# Comparison-type unclonable function: the zero-offset assumption

## Setup

- One bit per pair of HfO2 cells, A and B. Model premises: ohmic cells, equal read voltage, $\ln R_A$ and $\ln R_B$ independent Gaussians with the same mean and standard deviation $s$.
- Mismatch: $x=\ln(R_A/R_B)$. A difference of independent Gaussians is Gaussian, so $x$ has mean 0 and standard deviation $\sigma_v=\sqrt2\,s$.
- The comparator weighs current B with a gain $g$ and returns 1 if $gI_B>I_A$. Since $I_B/I_A=R_A/R_B$, this means $x+m>0$ with offset $m=\ln g$.
- Read noise: each log-resistance fluctuates by an independent Gaussian of standard deviation $t$, fresh at each read and independent of $x$. The noise $n$ on $x$ has standard deviation $\sigma_n=\sqrt2\,t$.
- $m$ is the same for all pairs and all chips. Mismatches of different chips are independent.

Notation: $r=\sigma_n/\sigma_v$, $\mu=m/\sigma_v$, $\sigma^2=\sigma_v^2+\sigma_n^2$, $\rho=\sigma_v^2/\sigma^2$. $\varphi$ and $\Phi$ are the standard normal density and distribution function.

Quantities, as averages over pairs:

- $E_1$: probability that a noisy read differs from noiseless enrolment.
- $E_2$: probability that two noisy reads differ.
- $U$: probability that the noiseless bits of two chips differ at the same position.

**Result for $m=0$:**
$$E_1=\frac1\pi\arctan r,\qquad E_2=\frac1\pi\arccos\rho,\qquad U=\frac12 .$$

## Where $m=0$ enters

Scale the variables: $a=x/\sigma_v$, $b=n/\sigma_n$. Their joint density is isotropic about the origin.

The enrolled bit changes on the line $a+\mu=0$, the noisy bit on $a+\mu+rb=0$. Flips fill the two opposite wedges between these lines, each of angle $\arctan r$. The lines cross at $(a,b)=(-\mu,0)$.

If $\mu=0$, the apex is the centre of the density, and probability equals angle over $2\pi$:
$$E_1=\frac{2\arctan r}{2\pi}.$$

If $\mu\neq0$, the wedges keep their angle but the apex leaves the centre. The angle argument fails at this step. The same holds for $E_2$, where the two lines meet at angle $\arccos\rho$.

## Correction to $E_1$

Let $u=x+m$. A bit with given $u$ flips with probability $\Phi(-|u|/\sigma_n)$, so
$$E_1(m)=\int_{-\infty}^{\infty}\frac{1}{\sigma_v}\,\varphi\!\left(\frac{u-m}{\sigma_v}\right)\Phi\!\left(-\frac{|u|}{\sigma_n}\right)du .$$

Differentiate with respect to $m$ and integrate by parts:
$$\frac{dE_1}{dm}=-\int_{-\infty}^{\infty}\frac{\operatorname{sgn}(u)}{\sigma_v\sigma_n}\,\varphi\!\left(\frac{u-m}{\sigma_v}\right)\varphi\!\left(\frac{u}{\sigma_n}\right)du .$$

Complete the square:
$$\frac{(u-m)^2}{\sigma_v^2}+\frac{u^2}{\sigma_n^2}=\frac{(u-u_0)^2}{\tau^2}+\frac{m^2}{\sigma^2},\qquad u_0=\frac{m\sigma_n^2}{\sigma^2},\quad \tau=\frac{\sigma_v\sigma_n}{\sigma}.$$

The mean of $\operatorname{sgn}(u)$ over a Gaussian of centre $u_0$ and width $\tau$ is $\operatorname{erf}(u_0/\sqrt2\,\tau)$. Hence
$$\frac{dE_1}{dm}=-\frac1\sigma\,\varphi\!\left(\frac m\sigma\right)\operatorname{erf}\!\left(\frac{m\,\sigma_n}{\sqrt2\,\sigma_v\sigma}\right).$$

This vanishes at $m=0$, so there is no linear correction. For small $m$ it is $-m\sigma_n/(\pi\sigma_v\sigma^2)$. Integrate from 0:

$$\boxed{E_1\simeq\frac1\pi\left[\arctan r-\frac{\mu^2}{2}\,\frac{r}{1+r^2}\right]}$$

**Sign.** The derivative is negative for $m>0$, and $E_1$ is even in $m$. An offset of either sign lowers the flip rate.

**Check at small $r$.** Flips then come from $u$ near 0, where the density of $u$ is $\varphi(\mu)/\sigma_v$. With $\int_0^\infty\Phi(-y)\,dy=1/\sqrt{2\pi}$, the leading order in $r$ is $E_1\simeq(r/\pi)\,e^{-\mu^2/2}$. Its $\mu^2$ term agrees with the box.

## Correction to $E_2$

Both reads $x+m+n_i$ have mean $m$, standard deviation $\sigma$ and correlation $\rho$. Shifting $m$ moves probability across each threshold. With one read at 0, the other has mean $m(1-\rho)$ and standard deviation $\sigma\sqrt{1-\rho^2}$. Counting both thresholds,
$$\frac{dE_2}{dm}=-\frac2\sigma\,\varphi\!\left(\frac m\sigma\right)\operatorname{erf}\!\left(\frac{m}{\sqrt2\,\sigma}\sqrt{\frac{1-\rho}{1+\rho}}\right),$$
$$E_2\simeq\frac1\pi\left[\arccos\rho-\frac{m^2}{\sigma^2}\sqrt{\frac{1-\rho}{1+\rho}}\right].$$

## Correction to $U$

A noiseless bit is 1 with probability $p=\Phi(\mu)$. Two chips differ with probability
$$U=2p(1-p)=\frac12-2\left(p-\frac12\right)^2\simeq\frac12-\frac{\mu^2}{\pi},$$
because $p-\frac12\simeq\mu/\sqrt{2\pi}$.

## The second-order forms are lower bounds

Use $\varphi(y)\le\varphi(0)$ for all $y$, and $\operatorname{erf}(y)\le2y/\sqrt\pi$ for $y\ge0$.

- Each derivative above is then at most its linear term in magnitude, so $E_1$ and $E_2$ lie at or above their second-order forms.
- Likewise $|p-\frac12|\le|\mu|/\sqrt{2\pi}$, so $U\ge\frac12-\mu^2/\pi$.

The first correction therefore bounds the full loss.

## Size for the HfO2 pairs

Assumed model parameters: $s=$ 0.5, $t=$ 0.05, and gains $g=$ 1.1, 1.3 and 2. The numbers below belong to this model.

Then $\sigma_v=$ 0.707 and $r=$ 0.100. Without offset, $E_1=$ 0.0317 and $E_2=$ 0.0448.

"Full" means the integral for $E_1$ and $2p(1-p)$ for $U$.

| $g$ | $\mu$ | $E_1$, second order | $E_1$, full | $U$, second order | $U$, full |
|---|---|---|---|---|---|
| 1.1 | 0.135 | 0.0314 | 0.0314 | 0.4942 | 0.4943 |
| 1.3 | 0.371 | 0.0296 | 0.0296 | 0.4562 | 0.4581 |
| 2 | 0.980 | 0.0166 | 0.0197 | 0.1941 | 0.2735 |

At $g=$ 1.3 the first corrections are:

- $E_1$: down by 0.0022, a fraction 0.068 of its zero-offset value.
- $E_2$: down by 0.0031, a fraction 0.068.
- $U$: down by 0.044, a fraction 0.088.

## Consequences

**Uniqueness suffers more than the flip rate gains.** To second order, $U$ loses the fraction $2\mu^2/\pi$. $E_1$ loses
$$\frac{\mu^2}{2}\,\frac{r}{(1+r^2)\arctan r}<\frac{\mu^2}{2},$$
since $\arctan r=\int_0^r dy/(1+y^2)>r/(1+r^2)$ for $r>0$. As $2/\pi>1/2$, the fractional loss of $U$ is the larger one for every $r>0$.

The plot below shows $E_1$ and $U$, each divided by its zero-offset value, against the gain $g$ at fixed $s=$ 0.5 and $t=$ 0.05. For $g>1$ the full $U$ falls by a larger fraction than the full $E_1$. Each second-order curve lies below its full curve, and the gap widens as $g$ grows.

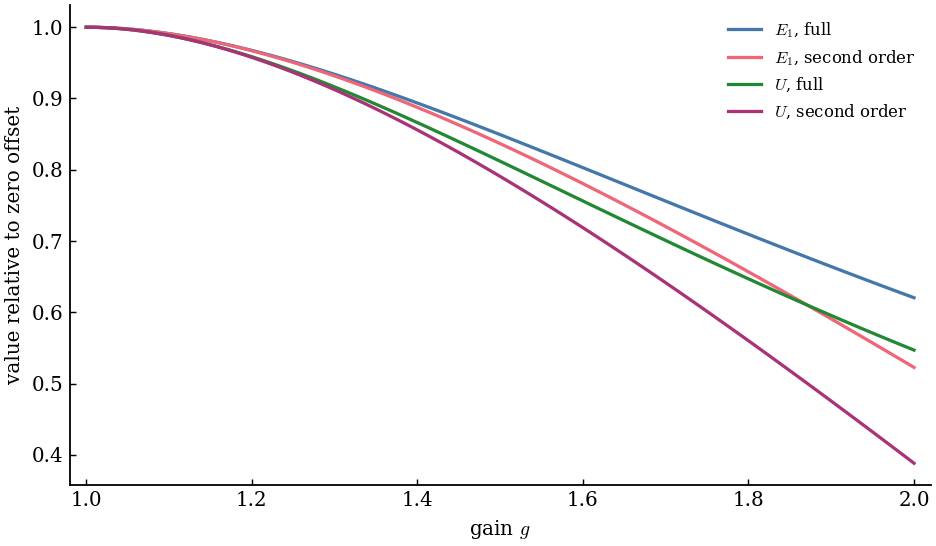

**A low flip rate alone is a misleading criterion.** $E_1$ and $U$ both fall as $|m|$ grows. Of two arrays with equal $\sigma_v$ and $\sigma_n$, the one with the lower $E_1$ has the larger $|m|$ and the lower $U$.

**Offset budget.** The lower bound on $U$ guarantees $U\ge U_{\min}$ if
$$|m|\le\sigma_v\sqrt{\pi\left(\tfrac12-U_{\min}\right)} .$$
For a required $U_{\min}=$ 0.49, the model tolerates $|\ln g|$ up to 0.125, which for $g>1$ is a gain up to 1.13.